\section{Premises and conventions}

Electrons coupled linearly to phonons interact with one another at second order in the coupling. The interaction is derived from the following premises.

\begin{enumerate}
\item The lattice has $N$ cells and periodic boundary conditions. Wave vectors $k,q$ (vector signs omitted) run over the $N$ points of the Brillouin zone and are added modulo a reciprocal lattice vector.
\item There is one band, with spin-independent energies $\epsilon_k=\epsilon_{-k}$ measured from the Fermi level. No direct interaction between electrons is included.
\item There is one harmonic phonon branch, with energies $\Omega_q\equiv\hbar\omega_q=\Omega_{-q}>0$.
\item The coupling is linear in the displacements and conserves spin. Its amplitude $g_q$ is an energy, is independent of $k$, and contains the normalisation factor $N^{-1/2}$.
\item The Hamiltonian is expanded in powers of $g$ through second order. No transition is resonant: $|\epsilon_k-\epsilon_{k-q}|\neq\Omega_q$ for all $k,q$. Section~\ref{sec:range} relaxes this condition.
\item The effective electron Hamiltonian is defined as the block of the transformed Hamiltonian in the phonon vacuum.
\end{enumerate}

The operators obey $\{c_{k\sigma},c^\dagger_{k'\sigma'}\}=\delta_{kk'}\delta_{\sigma\sigma'}$ and $[b_q,b^\dagger_{q'}]=\delta_{qq'}$, and electron operators commute with phonon operators. With $n_{k\sigma}=c^\dagger_{k\sigma}c_{k\sigma}$ and the zero-point energy dropped, $H=H_0+H_1$, where
\begin{equation}\label{eq:H0}
H_0=\sum_{k\sigma}\epsilon_k n_{k\sigma}+\sum_q\Omega_q b^\dagger_q b_q ,
\end{equation}
\begin{equation}\label{eq:H1}
H_1=\sum_{kq\sigma} g_q\, c^\dagger_{k-q,\sigma}c_{k\sigma}\,(b^\dagger_q+b_{-q}).
\end{equation}
In $H_1$ an electron goes from $k$ to $k-q$ by emitting a phonon $q$ or by absorbing a phonon $-q$. The adjoint of the term $(k,q)$ has the operators of the term $(k-q,-q)$, so $H_1$ is Hermitian if $g_{-q}=g_q^*$, which is assumed. The energy given up by the electron is denoted
\begin{equation}\label{eq:Delta}
\Delta_{kq}=\epsilon_k-\epsilon_{k-q},\qquad \Delta_{k-q,-q}=-\Delta_{kq}.
\end{equation}

A two-electron interaction is written with a factor $1/2$ and the operator order
\begin{equation}\label{eq:conv}
H_{\rm int}=\frac12\sum_{kk'q}\sum_{\sigma\sigma'}\Gamma(k,k',q)\,
c^\dagger_{k-q,\sigma}c^\dagger_{k'+q,\sigma'}c_{k'\sigma'}c_{k\sigma}.
\end{equation}
A negative coefficient $\Gamma$ is called attractive. The task is to find $\Gamma$, and in particular its value for a pair with $k'=-k$.

\section{The canonical transformation}

Let $S$ be anti-Hermitian and of first order in $g$. Then $e^{S}$ is unitary, and $H'=e^{-S}He^{S}$ has the spectrum of $H$. An eigenstate $|\psi\rangle$ of $H'$ corresponds to the eigenstate $e^{S}|\psi\rangle$ of $H$. The expansion in nested commutators is
\begin{equation}
H'=H+[H,S]+\tfrac12[[H,S],S]+\dots
\end{equation}
Sorted by powers of $g$, it reads
\begin{equation}\label{eq:orders}
H'=H_0+\bigl(H_1+[H_0,S]\bigr)+\bigl([H_1,S]+\tfrac12[[H_0,S],S]\bigr)+O(g^3).
\end{equation}
Choose $S$ so that the first-order bracket vanishes:
\begin{equation}\label{eq:cond}
H_1+[H_0,S]=0 .
\end{equation}
The double commutator in \eqref{eq:orders} then equals $-\tfrac12[H_1,S]$ and cancels half of the term before it:
\begin{equation}\label{eq:Hp}
H'=H_0+\tfrac12[H_1,S]+O(g^3).
\end{equation}

\section{The generator}

The anticommutation rules give, for any one-electron labels $1,2,3,4$,
\begin{equation}\label{eq:bil}
[c^\dagger_1c_2,\,c^\dagger_3c_4]=\delta_{23}\,c^\dagger_1c_4-\delta_{14}\,c^\dagger_3c_2 .
\end{equation}
For the phonons, $[b^\dagger_qb_q,b^\dagger_q]=b^\dagger_q$ and $[b^\dagger_qb_q,b_q]=-b_q$. Hence commutation with $H_0$ multiplies each term of $H_1$ by the energy that the term adds to the system:
\begin{equation}\label{eq:eig}
\begin{aligned}
[H_0,\,c^\dagger_{k-q,\sigma}c_{k\sigma}b^\dagger_q]&=(-\Delta_{kq}+\Omega_q)\,c^\dagger_{k-q,\sigma}c_{k\sigma}b^\dagger_q ,\\
[H_0,\,c^\dagger_{k-q,\sigma}c_{k\sigma}b_{-q}]&=(-\Delta_{kq}-\Omega_q)\,c^\dagger_{k-q,\sigma}c_{k\sigma}b_{-q}.
\end{aligned}
\end{equation}
Equation \eqref{eq:cond} can therefore be solved term by term with
\begin{equation}\label{eq:S}
S=\sum_{kq\sigma}g_q\,c^\dagger_{k-q,\sigma}c_{k\sigma}\,\bigl(A_{kq}b^\dagger_q+B_{kq}b_{-q}\bigr).
\end{equation}
The emission terms require $1+(-\Delta_{kq}+\Omega_q)A_{kq}=0$, and the absorption terms require $1+(-\Delta_{kq}-\Omega_q)B_{kq}=0$. Thus
\begin{equation}\label{eq:AB}
A_{kq}=\frac1{\Delta_{kq}-\Omega_q},\qquad B_{kq}=\frac1{\Delta_{kq}+\Omega_q}.
\end{equation}
Both are finite by premise 5. By \eqref{eq:Delta}, reversing the transition exchanges them with a change of sign:
\begin{equation}\label{eq:rev}
A_{k-q,-q}=-B_{kq},\qquad B_{k-q,-q}=-A_{kq}.
\end{equation}
The adjoint of the emission term $(k,q)$ of $S$ is $g_{-q}A_{kq}\,c^\dagger_{k\sigma}c_{k-q,\sigma}b_q$. By \eqref{eq:rev} this is minus the absorption term $(k-q,-q)$. So $S^\dagger=-S$, as required.

\section{The second-order Hamiltonian}

\subsection*{Splitting the commutator}

Write a term of $H_1$ as $g_{q'}XP$ and a term of $S$ as $g_qYQ$, with electron factors $X,Y$ and phonon factors $P,Q$:
\begin{equation}
\begin{aligned}
X&=c^\dagger_{k'-q',\sigma'}c_{k'\sigma'}, & P&=b^\dagger_{q'}+b_{-q'},\\
Y&=c^\dagger_{k-q,\sigma}c_{k\sigma}, & Q&=A_{kq}b^\dagger_q+B_{kq}b_{-q}.
\end{aligned}
\end{equation}
Electron and phonon factors commute, so $[XP,YQ]=XY\,PQ-YX\,QP$. Adding and subtracting $XY\,QP$ gives
\begin{equation}\label{eq:split}
[XP,YQ]=XY\,[P,Q]+[X,Y]\,QP .
\end{equation}
The phonon commutator in the first term is a number:
\begin{equation}\label{eq:PQ}
[P,Q]=A_{kq}[b_{-q'},b^\dagger_q]+B_{kq}[b^\dagger_{q'},b_{-q}]=(A_{kq}-B_{kq})\,\delta_{q',-q}.
\end{equation}
The first term of \eqref{eq:split} thus has four electron operators and no phonon operator. The second term has two electron operators, by \eqref{eq:bil}, and does not contribute to \eqref{eq:conv}. Its phonon factor has the vacuum expectation value
\begin{equation}\label{eq:QP}
\langle0|QP|0\rangle=B_{kq}\langle0|b_{-q}b^\dagger_{q'}|0\rangle=B_{kq}\,\delta_{q',-q}.
\end{equation}
In both terms $q'=-q$, so that $g_{q'}g_q=|g_q|^2$ and $X=c^\dagger_{k'+q,\sigma'}c_{k'\sigma'}$. The vacuum block is
\begin{equation}\label{eq:block}
\langle0|\tfrac12[H_1,S]|0\rangle=\frac12\sum_{kk'q}\sum_{\sigma\sigma'}|g_q|^2
\Bigl\{(A_{kq}-B_{kq})\,XY+B_{kq}\,[X,Y]\Bigr\}.
\end{equation}

The third-order terms of $H'$ are odd in the phonon operators, because each factor $H_1$ or $S$ is linear in them. They have no vacuum block, and the first correction to \eqref{eq:block} is of order $g^4$.

\subsection*{Normal ordering}

In $XY$, move $c_{k'\sigma'}$ to the right of $c^\dagger_{k-q,\sigma}$. This produces a contraction and one minus sign. Exchanging the two creation operators produces a second minus sign, so
\begin{equation}\label{eq:XY}
XY=\delta_{k',k-q}\delta_{\sigma\sigma'}\,n_{k\sigma}
+c^\dagger_{k-q,\sigma}c^\dagger_{k'+q,\sigma'}c_{k'\sigma'}c_{k\sigma}.
\end{equation}
Equation \eqref{eq:bil} gives the commutator:
\begin{equation}\label{eq:XYc}
[X,Y]=\delta_{k',k-q}\delta_{\sigma\sigma'}\,(n_{k\sigma}-n_{k-q,\sigma}).
\end{equation}

\subsection*{One-electron part}

Insert \eqref{eq:XY} and \eqref{eq:XYc} in \eqref{eq:block} and collect the number operators. The terms $B_{kq}n_{k\sigma}$ cancel, which leaves
\begin{equation}
\frac12\sum_{kq\sigma}|g_q|^2\bigl(A_{kq}n_{k\sigma}-B_{kq}n_{k-q,\sigma}\bigr).
\end{equation}
Relabel $(k,q)\to(k-q,-q)$ in the second term. By \eqref{eq:rev} it becomes equal to the first. The one-electron part is therefore $\sum_{k\sigma}\delta\epsilon_k\,n_{k\sigma}$, with the band shift
\begin{equation}\label{eq:shift}
\delta\epsilon_k=\sum_q\frac{|g_q|^2}{\Delta_{kq}-\Omega_q}.
\end{equation}

\subsection*{Two-electron part}

The four-operator term of \eqref{eq:XY} has the order of \eqref{eq:conv}, and \eqref{eq:block} supplies the factor $1/2$. Its coefficient is
\begin{equation}\label{eq:Vdef}
V(k,q)\equiv|g_q|^2(A_{kq}-B_{kq})=\frac{2|g_q|^2\,\Omega_q}{\Delta_{kq}^2-\Omega_q^2}.
\end{equation}
The operator in \eqref{eq:conv} is unchanged by the relabelling $(k,\sigma)\leftrightarrow(k',\sigma')$, $q\to-q$, which exchanges both the two creation and the two annihilation operators. The part of the coefficient that is odd under this relabelling drops out of the sum. The even part is
\begin{equation}\label{eq:Gamma}
\Gamma(k,k',q)=\tfrac12\bigl[V(k,q)+V(k',-q)\bigr]
=\frac{|g_q|^2\Omega_q}{\Delta^2-\Omega_q^2}+\frac{|g_q|^2\Omega_q}{\Delta'^2-\Omega_q^2},
\end{equation}
where $\Delta=\epsilon_k-\epsilon_{k-q}$ and $\Delta'=\epsilon_{k'}-\epsilon_{k'+q}$ are the energies given up by the two electrons. The reverse process has $-\Delta$ and $-\Delta'$ and hence the same real coefficient, so $H_{\rm int}$ is Hermitian. The effective Hamiltonian is
\begin{equation}\label{eq:Heff}
H_{\rm eff}=\sum_{k\sigma}(\epsilon_k+\delta\epsilon_k)\,n_{k\sigma}+H_{\rm int},
\end{equation}
with $H_{\rm int}$ given by \eqref{eq:conv} and \eqref{eq:Gamma}.

\section{The pair interaction}

The two terms of \eqref{eq:Gamma} are equal when $\Delta'^2=\Delta^2$, and then $\Gamma=V(k,q)$. This holds in two cases of interest. If the collision conserves the electronic energy, $\Delta'=-\Delta$. If the pair has zero total wave vector, $k'=-k$, premise 2 gives $\Delta'=\epsilon_{-k}-\epsilon_{-k+q}=\Delta$.

Select from \eqref{eq:conv} the terms with $k'=-k$ and opposite spins. The term with $\sigma=\downarrow$ turns into the term with $\sigma=\uparrow$ on relabelling $(k,q)\to(-k,-q)$ and exchanging both pairs of operators, since $V(-k,-q)=V(k,q)$. The two spin terms add and cancel the factor $1/2$:
\begin{equation}\label{eq:Hpair}
H_{\rm pair}=\sum_{kq}V(k,q)\,c^\dagger_{k-q,\uparrow}c^\dagger_{-k+q,\downarrow}c_{-k\downarrow}c_{k\uparrow}.
\end{equation}
The amplitude for scattering the pair $(k\uparrow,-k\downarrow)$ into $(k-q\uparrow,-k+q\downarrow)$ is the Fr\"ohlich interaction,
\begin{equation}\label{eq:V}
\boxed{\;V(k,q)=\frac{2|g_q|^2\,\hbar\omega_q}{(\epsilon_k-\epsilon_{k-q})^2-(\hbar\omega_q)^2}\;}
\end{equation}
For $g_q\neq0$ the numerator is positive, so the denominator fixes the sign.

\begin{itemize}
\item For $|\epsilon_k-\epsilon_{k-q}|<\hbar\omega_q$ the interaction is attractive.
\item For $|\epsilon_k-\epsilon_{k-q}|>\hbar\omega_q$ it is repulsive, and it falls off as $2|g_q|^2\hbar\omega_q/\Delta^2$ at large $|\Delta|$.
\item For $\epsilon_k=\epsilon_{k-q}$, and in particular for both states on the Fermi surface, it takes the value
\begin{equation}\label{eq:VF}
V_F(q)=-\frac{2|g_q|^2}{\hbar\omega_q}.
\end{equation}
\end{itemize}

Equations \eqref{eq:V} and \eqref{eq:VF} combine to
\begin{equation}\label{eq:ratio}
V=\frac{V_F}{1-\Delta^2/\Omega_q^2},\qquad \frac{V-V_F}{V}=\frac{\Delta^2}{\Omega_q^2}.
\end{equation}
Throughout the attractive window, therefore, $V\le V_F<0$. If both states lie in a shell $|\epsilon|\le\epsilon_c$ with $2\epsilon_c<\Omega_q$, then $|\Delta|\le2\epsilon_c$ and the amplitude is attractive. Replacing it by $V_F$ makes a relative error of at most $(2\epsilon_c/\Omega_q)^2$.

\section{Three checks}

\subsection*{Sum over intermediate states}

Between eigenstates of $H_0$ with energies $E_i$ and $E_m$, equation \eqref{eq:cond} gives $S_{mi}=(H_1)_{mi}/(E_i-E_m)$. Hence
\begin{equation}\label{eq:fi}
\tfrac12[H_1,S]_{fi}=\frac12\sum_m(H_1)_{fm}(H_1)_{mi}\left(\frac1{E_i-E_m}+\frac1{E_f-E_m}\right).
\end{equation}
Take two electrons in an otherwise empty band, with $i=(k\uparrow,k'\downarrow)$, $f=(k-q\uparrow,k'+q\downarrow)$ and $q\neq0$. There are two intermediate states, each with vertex product $|g_q|^2$. If the first electron emits the phonon $q$, the denominators are $\Delta-\Omega_q$ and $-\Delta'-\Omega_q$. If the second emits the phonon $-q$, they are $\Delta'-\Omega_q$ and $-\Delta-\Omega_q$. The sum is
\begin{equation}
\frac{|g_q|^2}2\left(\frac1{\Delta-\Omega_q}-\frac1{\Delta+\Omega_q}+\frac1{\Delta'-\Omega_q}-\frac1{\Delta'+\Omega_q}\right),
\end{equation}
which equals \eqref{eq:Gamma}. At $\Delta=\Delta'=0$ each intermediate state lies $\Omega_q$ above the initial state and contributes $-|g_q|^2/\Omega_q$. The factor 2 in \eqref{eq:VF} thus counts the two choices of the emitting electron.

\subsection*{Energy of the Fermi sea}

Let $|F\rangle$ be the Fermi sea with no phonons, occupations $f_k$ equal to 0 or 1, and $N_e$ electrons. By Wick's theorem the four-operator product in \eqref{eq:conv} has the expectation value
\begin{equation}
\delta_{q0}\,f_kf_{k'}-\delta_{k',k-q}\delta_{\sigma\sigma'}\,f_kf_{k-q}.
\end{equation}
The direct term gives $\tfrac12V_F(0)N_e^2$. The exchange term gives $-\tfrac12\sum_{kq\sigma}|g_q|^2(A_{kq}-B_{kq})f_kf_{k-q}$, in which \eqref{eq:rev} turns $-B_{kq}$ into $A_{kq}$. Adding the band shift \eqref{eq:shift} yields
\begin{equation}\label{eq:E2}
E^{(2)}=\sum_{kq\sigma}\frac{|g_q|^2f_k(1-f_{k-q})}{\Delta_{kq}-\Omega_q}-\frac{|g_0|^2N_e^2}{\Omega_0}.
\end{equation}
This is the second-order Rayleigh--Schr\"odinger energy of $H_1$. The sum comes from phonon emission with the electron going into an empty state, and the last term comes from the $q=0$ coupling $g_0N_e(b^\dagger_0+b_0)$. The exchange part of $H_{\rm int}$ supplies the Pauli factor that \eqref{eq:shift} lacks.

\subsection*{Flat band}

Let $\epsilon_k=\epsilon$ for all $k$, and define $\rho_q=\sum_{k\sigma}c^\dagger_{k-q,\sigma}c_{k\sigma}=\rho^\dagger_{-q}$. By \eqref{eq:bil} the $\rho_q$ commute with one another and with the electron number. The shifted operators $\tilde b_q=b_q+g_q\rho_q/\Omega_q$ then obey Bose commutation rules. Completing the square gives, to all orders in $g$,
\begin{equation}\label{eq:flat}
H=\epsilon N_e+\sum_q\Omega_q\tilde b^\dagger_q\tilde b_q-\sum_q\frac{|g_q|^2}{\Omega_q}\,\rho^\dagger_q\rho_q .
\end{equation}
The last term is $\tfrac12\sum_qV_F(q)\rho^\dagger_q\rho_q$, which confirms the sign and factor in \eqref{eq:VF}.

For $g_q=\gamma/\sqrt N$ and $\Omega_q=\Omega$, this term is a sum over sites, and a site with $n$ electrons gains the energy $E(n)=-\gamma^2n^2/\Omega$. The interaction of two electrons on a site is $E(2)-2E(1)+E(0)=-2\gamma^2/\Omega$. The attraction arises because the displacement is proportional to $n$, so that the relaxation energy is proportional to $n^2$.

\section{Range of validity}\label{sec:range}

\subsection*{Resonant transitions}

The generator \eqref{eq:S} diverges as $|\Delta_{kq}|\to\Omega_q$. To admit bands that contain such transitions, choose a margin $\eta$ with $0<\eta<\min_q\Omega_q$ and split $H_1=H_n+H_r$. The resonant part $H_r$ collects the emission terms with $|\Delta_{kq}-\Omega_q|<\eta$ and the absorption terms with $|\Delta_{kq}+\Omega_q|<\eta$. By \eqref{eq:rev} a term and its adjoint fall in the same part, so both parts are Hermitian.

Omit the resonant terms from $S$. Then $H_n+[H_0,S]=0$, every coefficient of $S$ is bounded in modulus by $|g_q|/\eta$, and \eqref{eq:orders} becomes
\begin{equation}
H'=H_0+H_r+\tfrac12[H_n,S]+[H_r,S]+O(g^3).
\end{equation}
The coefficient $\Gamma(k,k',q)$ is built from four vertices: emission and absorption on each of the two electron transitions. If none of them belongs to $H_r$, the term $[H_r,S]$ does not contribute to it, and $\tfrac12[H_n,S]$ gives \eqref{eq:Gamma} as before. For a pair the condition is
\begin{equation}\label{eq:margin}
\bigl|\,|\epsilon_k-\epsilon_{k-q}|-\hbar\omega_q\bigr|\ge\eta .
\end{equation}
Equation \eqref{eq:V} holds at second order under premises 1 to 4 and 6 together with \eqref{eq:margin}. Its poles lie outside this range. There the coupling stays in $H'$ at first order and describes real emission and absorption.

\subsection*{Dependence on the generator}

Let $T$ be an anti-Hermitian two-electron operator of order $g^2$. A further transformation with $e^{T}$ leaves the first order untouched and adds $[H_0,T]$ at second order. The added matrix elements are
\begin{equation}
[H_0,T]_{fi}=(E_f-E_i)\,T_{fi}.
\end{equation}
Elements between states of equal energy are unchanged, while the others can be shifted by the choice of $T$. For the pair transition in \eqref{eq:Hpair}, $E_f-E_i=-2\Delta$. The Fermi-surface value \eqref{eq:VF} is therefore the same for all such transformations. The dependence of the pair amplitude on $\Delta$, including the width of the attractive window, belongs to the generator \eqref{eq:S}.

\section{Einstein model with $H_g$ modes}

\subsection*{The model}

Take a model molecular solid of the K$_3$C$_{60}$ type, defined by the following assumptions. Each of the $N$ molecules has three orbitals $m=1,2,3$ that transform like a vector, the representation $T_{1u}$ of the icosahedral group. Hopping conserves the orbital label and gives three identical bands $\epsilon_k$. Each molecule has five oscillators $\nu=1,\dots,5$ that transform like a symmetric traceless tensor, the representation $H_g$. All oscillators have the same energy $\Omega$ and are not coupled to one another.

The coupling on molecule $j$ is the rotationally invariant contraction of this tensor with two orbital vectors:
\begin{equation}\label{eq:JT}
H_1=\gamma\sum_{j\nu\sigma}\sum_{mn}\Lambda^\nu_{mn}\,c^\dagger_{jm\sigma}c_{jn\sigma}\,(b^\dagger_{j\nu}+b_{j\nu}).
\end{equation}
The $\Lambda^\nu$ are real symmetric traceless matrices. Their normalisation $\mathrm{tr}(\Lambda^\nu\Lambda^\mu)=\delta_{\nu\mu}$ fixes the meaning of $\gamma$. One choice is
\begin{equation}
\Lambda^1=\frac{\mathrm{diag}(1,-1,0)}{\sqrt2},\qquad
\Lambda^2=\frac{\mathrm{diag}(1,1,-2)}{\sqrt6},
\end{equation}
together with the three matrices that have $1/\sqrt2$ in one symmetric pair of off-diagonal places. As an orthonormal basis they sum to the projector on symmetric traceless matrices:
\begin{equation}\label{eq:compl}
\sum_\nu\Lambda^\nu_{mn}\Lambda^\nu_{rs}=\tfrac12(\delta_{mr}\delta_{ns}+\delta_{ms}\delta_{nr})-\tfrac13\delta_{mn}\delta_{rs}.
\end{equation}

\subsection*{Pair channels}

Insert $c_{jm\sigma}=N^{-1/2}\sum_ke^{ik\cdot R_j}c_{km\sigma}$ and the same expansion for $b_{j\nu}$, where $R_j$ is the position of the molecule. Equation \eqref{eq:JT} takes the form \eqref{eq:H1}, with $g_q$ replaced by the matrix $\gamma\Lambda^\nu/\sqrt N$.

The energies do not depend on $m$ or $\nu$, so the coefficients \eqref{eq:AB} are unchanged. The commutator \eqref{eq:PQ} gains a factor $\delta_{\nu\nu'}$, and $[X,Y]$ remains a one-electron operator. The steps that led to \eqref{eq:Hpair} now give
\begin{equation}\label{eq:Horb}
H_{\rm pair}=\frac1N\sum_{kq}\frac{2\gamma^2\Omega}{\Delta_{kq}^2-\Omega^2}
\sum_{\nu,mnrs}\Lambda^\nu_{mn}\Lambda^\nu_{rs}\,
c^\dagger_{k-q,m\uparrow}c^\dagger_{-k+q,r\downarrow}c_{-k,s\downarrow}c_{k,n\uparrow}.
\end{equation}
Apply this to a pair created by $\sum_{ns}\phi_{ns}c^\dagger_{k,n\uparrow}c^\dagger_{-k,s\downarrow}$. By \eqref{eq:compl} its orbital matrix $\phi$ is mapped to
\begin{equation}\label{eq:map}
\sum_\nu\Lambda^\nu\phi\,\Lambda^\nu=\tfrac12\bigl(\mathbf 1\,\mathrm{tr}\,\phi+\phi^{\mathsf T}\bigr)-\tfrac13\phi .
\end{equation}
This map has three eigenspaces, with eigenvalues $\kappa$.

\begin{itemize}
\item For $\phi\propto\mathbf 1$ (channel $A_g$, one state), $\kappa=\tfrac32+\tfrac12-\tfrac13=\tfrac53$.
\item For $\phi$ symmetric and traceless (channel $H_g$, five states), $\kappa=\tfrac12-\tfrac13=\tfrac16$.
\item For $\phi$ antisymmetric (channel $T_{1g}$, three states), $\kappa=-\tfrac12-\tfrac13=-\tfrac56$.
\end{itemize}

For a pair amplitude even in $k$, Fermi antisymmetry makes the first two channels spin singlets and the third a spin triplet. In each channel the scattering amplitude is $U_\kappa/N$, where
\begin{equation}\label{eq:U}
U_\kappa(\Delta)=\kappa\,\frac{2\gamma^2\Omega}{\Delta^2-\Omega^2},\qquad
U_\kappa(0)=-\frac{2\kappa\gamma^2}{\Omega}.
\end{equation}
The $A_g$ channel is the most attractive one on the Fermi surface. It obeys \eqref{eq:V} with $|g_q|^2=5\gamma^2/(3N)$.

\subsection*{Coupling strength and phonon admixture}

Assume further that $N$ is large and that each band has a constant density of states $1/D$ per molecule and spin, for $|\epsilon|\le D/2$. Three electrons per molecule fill the bands up to $\epsilon=0$. A sum $N^{-1}\sum_k$ becomes $D^{-1}\int d\epsilon$, so the dimensionless strength of the $A_g$ attraction on the Fermi surface is
\begin{equation}\label{eq:lambda}
\lambda\equiv-\frac{U_{5/3}(0)}{D}=\frac{10\,\gamma^2}{3\,\Omega D}.
\end{equation}

To first order the Fermi sea goes over into $|F\rangle+S|F\rangle$. Here $S$ lifts an electron from $-x$ to $y$, with $0<x,y<D/2$, and emits a phonon. The denominator has modulus $x+y+\Omega>\eta$, so none of these terms is resonant. The terms with $q=0$ vanish because $\mathrm{tr}\,\Lambda^\nu=0$.

At second order the mean phonon number is the squared norm of $S|F\rangle$. The spin sum gives a factor 2, and $\sum_\nu\mathrm{tr}(\Lambda^\nu\Lambda^\nu)=5$. The number per molecule is
\begin{equation}\label{eq:nph}
n_{\rm ph}=\frac{10\gamma^2}{D^2}\int_0^{D/2}\!\!\int_0^{D/2}\frac{dx\,dy}{(x+y+\Omega)^2}
=\frac{10\gamma^2}{D^2}\,\ln\frac{(\Omega+D/2)^2}{\Omega\,(\Omega+D)}.
\end{equation}

\section{Numerical illustration}

Take the assumed parameters $\Omega=100$ meV, $\gamma=50$ meV and $D=500$ meV, with an assumed margin $\eta=10$ meV. The results are those of the model and are not properties of K$_3$C$_{60}$ itself.

The energy scale of \eqref{eq:U} is $2\gamma^2/\Omega=50$ meV. The table lists $U_\kappa(\Delta)$ in meV at energy transfers that satisfy \eqref{eq:margin}.

\begin{center}
\begin{tabular}{rrrr}
\hline
$|\Delta|$ (meV) & $A_g$ & $H_g$ & $T_{1g}$\\
\hline
$0$ & $-83.3$ & $-8.33$ & $41.7$\\
$50$ & $-111$ & $-11.1$ & $55.6$\\
$80$ & $-231$ & $-23.1$ & $116$\\
$120$ & $189$ & $18.9$ & $-94.7$\\
$200$ & $27.8$ & $2.78$ & $-13.9$\\
\hline
\end{tabular}
\end{center}

The two singlet channels are attractive for $|\Delta|<\Omega$ and repulsive for $|\Delta|>\Omega$. The triplet channel has the opposite signs. For states within $\epsilon_c=10$ meV of the Fermi level, \eqref{eq:ratio} shows that the first row represents the interaction with a relative error of at most 4.0 percent.

The two singlet channels are compared with the triplet in the figure, which shows $U_\kappa$ against $|\Delta|$ for $\Omega=100$ meV and $\gamma=50$ meV. Each amplitude is flat near $\Delta=0$, grows in magnitude towards the resonance, and returns beyond it with the opposite sign before falling off, with $A_g$ the largest in magnitude on both sides. Within $\eta=10$ meV of $\Omega$, between the marked lines, \eqref{eq:U} does not apply, and the curves are drawn at zero only to mark the excluded range.

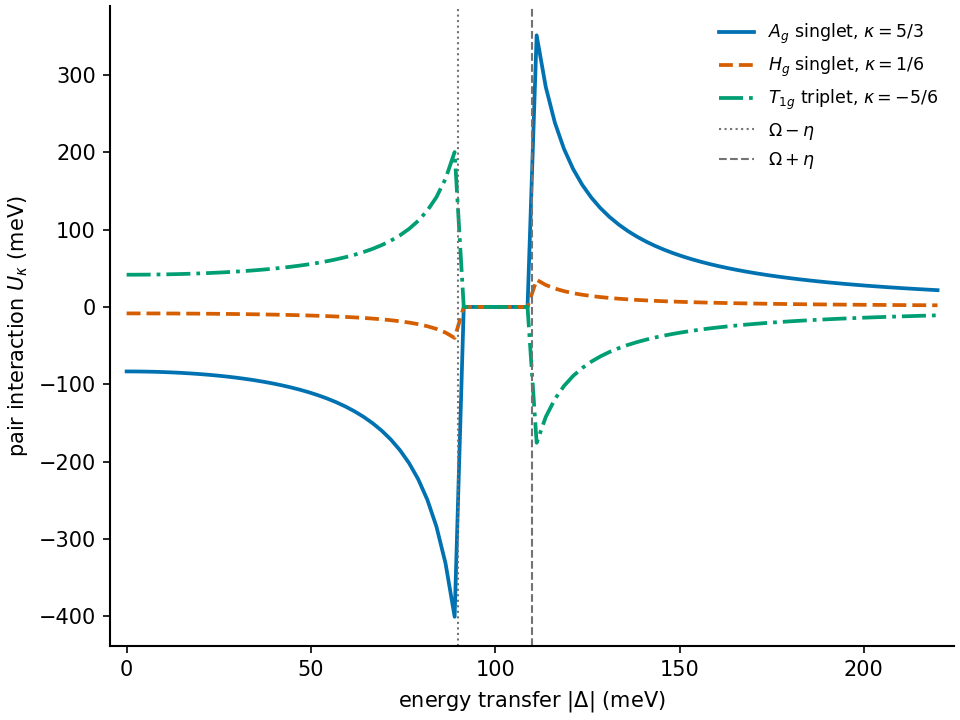

By \eqref{eq:nph} the transformation admixes $n_{\rm ph}=0.0714$ phonons per molecule into the Fermi sea, or 0.0143 per oscillator. On the Fermi surface the $A_g$ pair has the amplitude $U_{5/3}(0)/N$ with $U_{5/3}(0)=-83.3$ meV, and \eqref{eq:lambda} gives the coupling strength $\lambda=0.167$.